The exchange potential $v_x$ of a uniform electron gas is the derivative of its exchange energy per volume, $e_x$, with respect to the density $n$. Since $e_x(0)=0$,

$$e_x(n)=\int_0^n v_x(n')\,dn',$$

so a signed area under the potential curve is a height on the energy curve. The example is the relativistic, spin-unpolarized gas at zero temperature, with Coulomb and transverse-photon exchange taken to first order in the fine-structure constant.

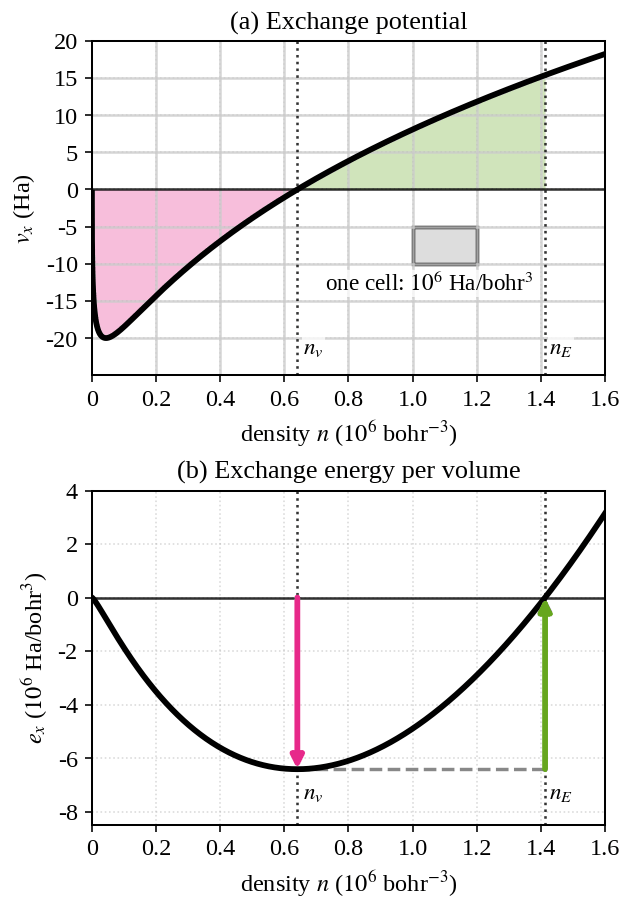

Each grid cell in (a) is worth one unit on the vertical axis of (b). Counting the cells covered by the pink area therefore gives the length of the pink arrow.

The green area must repay this debt before $e_x$ returns to zero. A triangle under the chord from $n_v$ to the curve at $n_E$ has base 0.77 and height about 15, hence an area of about 5.8 cells. The curve bows above that chord, so the true area is somewhat larger, as the green arrow confirms.

Between $n_v$ and $n_E$ the two quantities differ in sign: the exchange energy is still negative, yet adding electrons at fixed volume raises it. Transverse exchange, which opposes the Coulomb part, makes both reversals possible. Higher-order correlation terms are omitted; the total interaction energy vanishes at a somewhat different density.